# Limits and scaling of the Ga₂O₃ MESFET current law

**Premises.** I take a uniform n-type channel (ionised net donors $N$, thickness $a$, length $L$, width $W$, constant mobility $\mu$, permittivity $\varepsilon$) on an insulating substrate that depletes none of it. The source is grounded, current into the drain is positive, and contact resistance and gate current are set to zero. With abrupt depletion and a gradual channel, the gate depletes a depth $h=\sqrt{2\varepsilon(V+V_{bi}-V_G)/(qN)}$ where the channel potential is $V$. Current continuity gives $I\,dx=q\mu NW(a-h)\,dV$. I integrate from source to drain:

$$I=G_0\left[V_D-\frac{2}{3}\frac{(V_D+u)^{3/2}-u^{3/2}}{V_p^{1/2}}\right],$$

$$u=V_{bi}-V_G,\qquad G_0=\frac{q\mu NaW}{L},\qquad V_p=\frac{qNa^2}{2\varepsilon},$$

for $u\ge0$, $V_D\ge0$ and $u+V_D\le V_p$.

**Dimensional analysis.** $V_p$ is the voltage scale and $G_0V_p$ the current scale. With $i=I/(G_0V_p)$, $v=V_D/V_p$ and $s=u/V_p$,

$$i=v-\tfrac23\left[(v+s)^{3/2}-s^{3/2}\right].$$

$\mu$, $W$ and $1/L$ are pure prefactors, so they have no crossover. The rest enter the shape through $v$ and $s=2\varepsilon u/(qNa^2)$.

**Drain voltage.**

- $v\to0$ at fixed $s>0$: $i=(1-\sqrt s)\,v-v^2/(4\sqrt s)+O(v^3)$.
- $s\to0$ at fixed $v>0$: $i=v-\tfrac23v^{3/2}-s\sqrt v+O(s^{3/2})$.

The deficit $v-i$ changes from $\sqrt s\,v$ to $\tfrac23v^{3/2}$; these forms meet at $v=9s/4$.

**Gate voltage.** The slope $\partial i/\partial v=1-\sqrt{v+s}$ vanishes at pinch-off, $v=1-s$, where

$$i_p=\tfrac13-s+\tfrac23s^{3/2}.$$

For $s\to0$, the leading $\tfrac13$ has the correction $-s$. Near threshold, with $\delta=1-s\to0$, $i_p=\delta^2/4+\delta^3/24+O(\delta^4)$. Restoring units, with $V_T=V_{bi}-V_p$,

$$I_p\simeq\frac{\mu\varepsilon W}{2aL}(V_G-V_T)^2,$$

so $N$ acts through $V_T$ alone. The forms $\tfrac13-s$ and $\delta^2/4$ meet at $s_\times=2/\sqrt3-1$. Varying $\varepsilon$ or $N$ moves $s$ through the same two limits. As $s\to0$, $I_p\propto\mu N^2a^3W/(\varepsilon L)$.

**Thickness.** At fixed $N$ and $u>0$, I set $a_0=\sqrt{2\varepsilon u/(qN)}$ and $\zeta=a/a_0-1$. Then $i_p$ factorises:

$$I_p=\frac{q^2\mu N^2a_0^3W}{2\varepsilon L}\left(\zeta^2+\frac{\zeta^3}{3}\right).$$

The quadratic and cubic terms are equal at $\zeta=3$, that is, $a=4a_0$.

The full curve steepens gradually from the quadratic line to the cubic one, and where those lines cross it lies a factor of 2 above both. Plotted on logarithmic axes is $I_p$, divided by the prefactor $q^2\mu N^2a_0^3W/(2\varepsilon L)$, against $\zeta$, together with each term alone; everything but $a$ is held fixed.

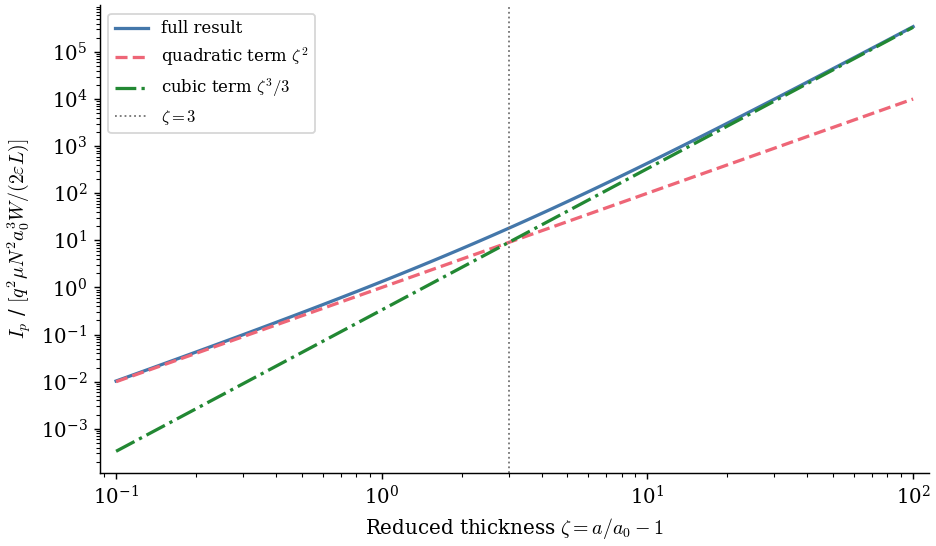

**Numbers.** For the Sn-doped channel, $a$ = 300 nm. I take the film normal along $a^*$, with static relative permittivity 10.2 (room temperature; compiled value, Gopalan 2020). My assumed model parameters are $N$ = 2 × 10¹⁷ cm⁻³, $\mu$ = 80 cm²/(V s), $V_{bi}$ = 1.2 V for the Pt gate, $W$ = 100 µm and $L$ = 2 µm. The Fe-doped substrate is the insulator of the premises.

The model gives $V_p$ = 16.0 V, $G_0$ = 3.85 mS and $V_T$ = −14.8 V. Pinch-off currents:

| $V_G$ (V) | $s$ | $I_p$ (mA) | Limiting form (mA) |
|---|---|---|---|
| 0 | 0.0752 | 16.7 | 15.9, from $\tfrac13-s$ |
| −12 | 0.827 | 0.475 | 0.474, from $\delta^2/4+\delta^3/24$ |

The gate crossover lies at $V_G$ = −1.27 V, between the two rows. At $V_G=0$, the drain crossover is $V_D$ = 2.70 V, below pinch-off at 14.8 V. There $4a_0$ = 329 nm exceeds the channel thickness, so the quadratic term in $\zeta$ is still the larger one.